# Mean clearing time of a rinser from its residence-time distribution

A rinser holds a constant liquid volume $V$ and is flushed at a constant volumetric flow rate $Q$. At $t=0$ its liquid is uniformly contaminated, and from then on the feed is clean. Let $M(t)$ be the contaminant mass still inside and $R(t)=M(t)/M(0)$ the remaining mass fraction. The mean clearing time is defined as

$$T_c=\int_0^\infty R(t)\,dt .$$

The derivation below shows that $T_c$ depends on two properties of the residence-time distribution: its mean $\tau$ and its variance $\sigma^2$.

## Premises and conventions

1. The liquid is incompressible, and the flow and mixing conditions do not change with time.
2. The contaminant is dissolved and its transport is linear in concentration. It does not react, adsorb or get released from surfaces. It crosses the boundary of the rinser only with the feed and the outflow.
3. The initial concentration is $c_0$ everywhere, so $M(0)=Vc_0$.
4. Uniform liquid at concentration $c_0$ stays uniform if the feed also has concentration $c_0$.
5. All of the initial contaminant eventually leaves, so $M(t)\to0$ as $t\to\infty$. The residence-time distribution has a finite variance.

The residence-time density $E(t)$ is defined for contaminant that enters with the feed: $E(t)\,dt$ is the fraction that leaves between $t$ and $t+dt$ after its entry. It is normalised to 1 and may contain a delta function. Its cumulative form, mean and variance are

$$F(t)=\int_0^t E(\theta)\,d\theta,\qquad \tau=\int_0^\infty \theta E(\theta)\,d\theta,\qquad \sigma^2=\int_0^\infty(\theta-\tau)^2E(\theta)\,d\theta .$$

## Step 1: outlet concentration

Consider first a clean rinser whose feed has concentration $c_0$ from $t=0$ on. The mass $Qc_0\,ds$ that enters during $ds$ at time $s$ contributes to the outflow at time $t$ in proportion to $E(t-s)$. The mass outflow rate is therefore

$$Qc_0\int_0^tE(t-s)\,ds=Qc_0F(t),$$

and the outlet concentration is $c_0F(t)$.

Now let the rinser start at $c_0$ and receive feed at $c_0$. By premise 4 its outlet concentration remains $c_0$. Because transport is linear, the first case can be subtracted from the second. The difference has initial concentration $c_0$ and clean feed, which is the rinse itself. Hence

$$c_\text{out}(t)=c_0\,[1-F(t)] .$$

## Step 2: remaining mass

With clean feed, the mass balance is

$$\frac{dM}{dt}=-Qc_\text{out}(t)=-Qc_0\,[1-F(t)] .$$

Integrating from $t$ to infinity and using $M(\infty)=0$ gives

$$M(t)=Qc_0\int_t^\infty[1-F(s)]\,ds .$$

At $t=0$ the integral equals the mean residence time. To see this, write $1-F(s)=\int_s^\infty E(\theta)\,d\theta$ and exchange the order of integration, which Tonelli's theorem permits because the integrand is nonnegative:

$$\int_0^\infty[1-F(s)]\,ds=\int_0^\infty E(\theta)\left(\int_0^\theta ds\right)d\theta=\tau .$$

Thus $M(0)=Qc_0\tau$. Comparison with $M(0)=Vc_0$ gives $\tau=V/Q$, and division of $M(t)$ by $M(0)$ gives

$$R(t)=\frac1\tau\int_t^\infty[1-F(s)]\,ds .$$

## Step 3: time integral

Insert $R(t)$ into the definition of $T_c$. For a fixed $s$, the time $t$ runs from 0 to $s$, so exchanging the order of integration produces a factor $s$:

$$T_c=\frac1\tau\int_0^\infty\int_t^\infty[1-F(s)]\,ds\,dt=\frac1\tau\int_0^\infty s\,[1-F(s)]\,ds .$$

Write $1-F(s)$ as an integral of $E$ once more and exchange the order again:

$$T_c=\frac1\tau\int_0^\infty E(\theta)\left(\int_0^\theta s\,ds\right)d\theta=\frac{1}{2\tau}\int_0^\infty\theta^2E(\theta)\,d\theta .$$

Expanding the square in the definition of the variance shows that the last integral is $\tau^2+\sigma^2$. The result is

$$\boxed{T_c=\frac{\tau}{2}\left(1+\frac{\sigma^2}{\tau^2}\right)}$$

The name "mean clearing time" follows from step 3. The fraction of the initial contaminant that leaves between $t$ and $t+dt$ is $-dR=[1-F(t)]\,dt/\tau$. Its mean exit time is $\int_0^\infty t\,[1-F(t)]\,dt/\tau$, which is the expression found for $T_c$.

## Two reference cases

**Plug flow.** Every entering portion stays for the same time $\tau$, so $\sigma=0$ and $T_c=\tau/2$. Since $\sigma^2\ge0$, this is the smallest value of $T_c$ at a given $\tau$.

**One perfectly mixed tank.** The outlet concentration equals the tank concentration, so $dc/dt=-c/\tau$ and $1-F(t)=e^{-t/\tau}$. Then $E(t)=e^{-t/\tau}/\tau$, whose variance is $\tau^2$. The result is $T_c=\tau$.

## Three equal mixed tanks as one rinser

Three perfectly mixed tanks, each of volume $V_1$, are connected in series. All three start at concentration $c_0$. The combined rinser extends from the inlet of the first tank to the outlet of the third, and $V=3V_1$.

Let $\theta_1=V_1/Q$ be the mean residence time in one tank, and let $x=t/\theta_1$. With clean feed, the three mass balances are

$$\frac{dc_1}{dx}=-c_1,\qquad \frac{dc_2}{dx}=c_1-c_2,\qquad \frac{dc_3}{dx}=c_2-c_3 .$$

If the feed and all tanks are at $c_0$, inflow and outflow balance in each tank, so premise 4 is met. Multiplying each equation by $e^x$ and integrating in turn from the initial value $c_0$ gives

$$c_1=c_0e^{-x},\qquad c_2=c_0e^{-x}(1+x),\qquad c_3=c_0e^{-x}\left(1+x+\frac{x^2}{2}\right).$$

The outlet concentration is $c_3$, so step 1 gives $1-F=c_3/c_0$. Differentiation with respect to time then yields

$$E(t)=-\frac{d}{dt}\frac{c_3}{c_0}=\frac{t^2}{2\theta_1^3}\,e^{-t/\theta_1}.$$

Using $\int_0^\infty x^ne^{-x}\,dx=n!$, the first moment is $\theta_1\,3!/2=3\theta_1$ and the second is $\theta_1^2\,4!/2=12\theta_1^2$. Therefore

$$\tau=3\theta_1,\qquad \sigma^2=12\theta_1^2-9\theta_1^2=3\theta_1^2,\qquad \frac{\sigma^2}{\tau^2}=\frac13,$$

and the general result becomes

$$T_c=\frac{\tau}{2}\left(1+\frac13\right)=\frac{2\tau}{3}=2\theta_1 .$$

The tank concentrations provide a separate check. Since the tanks have equal volumes, the remaining mass fraction is the average of the three concentrations divided by $c_0$:

$$R=\frac{c_1+c_2+c_3}{3c_0}=e^{-x}\left(1+\frac{2x}{3}+\frac{x^2}{6}\right).$$

Its time integral is $\theta_1\left(1+\frac23+\frac13\right)=2\theta_1$, in agreement with the general result.

The same value follows from the starting positions. Contaminant that starts in the first, second or third tank must pass through three, two or one tanks, with mean exit times $3\theta_1$, $2\theta_1$ and $\theta_1$. Each group holds one third of the initial mass, so the average is $2\theta_1$.

## Numerical illustration

Let each tank hold 15000 cm³ and let the flow rate through the series be 300 cm³/s. The mean residence time is 50 s in one tank and $\tau=$ 150 s in the combined rinser. The standard deviation is $\sigma=\sqrt3\,\theta_1=$ 86.6 s. The mean clearing time is

$$T_c=\frac{\tau}{2}\left(1+\frac{\sigma^2}{\tau^2}\right),$$

which gives 100 s. At the same total volume and flow rate, the three flow patterns compare as follows.

| Flow pattern | $\sigma^2/\tau^2$ | $T_c$ in s |
|---|---:|---:|
| Plug flow | 0 | 75 |
| Three equal mixed tanks | 1/3 | 100 |
| One perfectly mixed tank | 1 | 150 |

The mean clearing time is an average exit time and does not mark the end of the rinse. At $t=T_c$, where $x=2$, the remaining fraction is $R=3e^{-2}=$ 0.406. For a target remaining fraction of 0.001, solving $R(x)=$ 0.001 gives $x=$ 10.1 and a rinse time of 506 s, which is longer than $T_c$.

The three flow patterns are compared by the rinse time each needs to reach a given remaining fraction $R$, at the same total volume and flow rate, so that $\tau=$ 150 s throughout. The times nearly coincide while most of the contaminant is still inside, but towards small $R$ the plug-flow time levels off at $\tau$ and the other two keep rising. At $R=$ 0.001 the single mixed tank needs 1036 s, about twice as long as the three tanks in series.

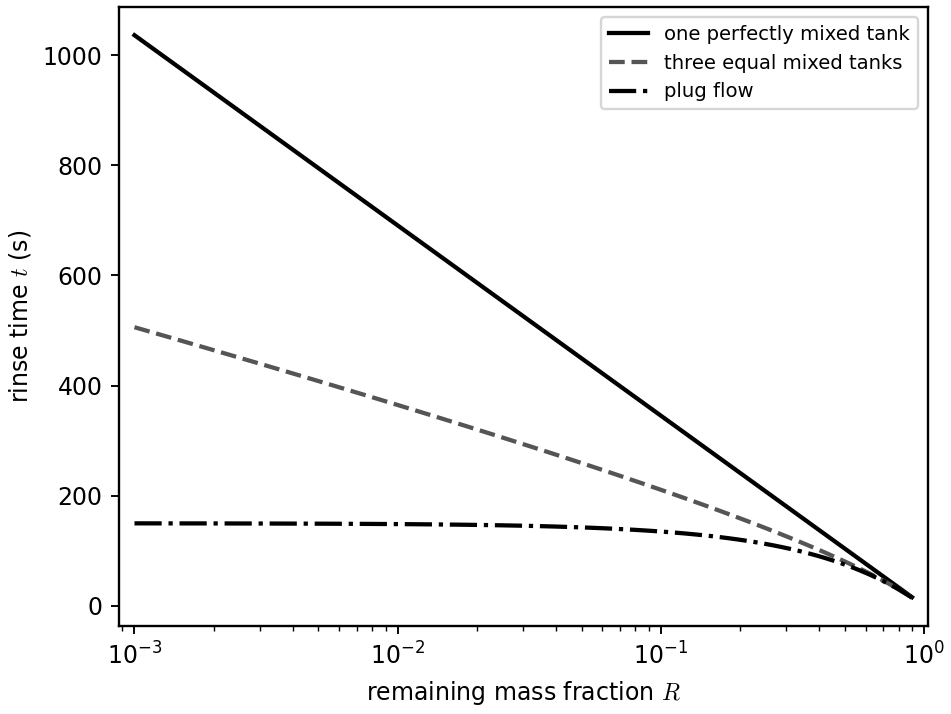

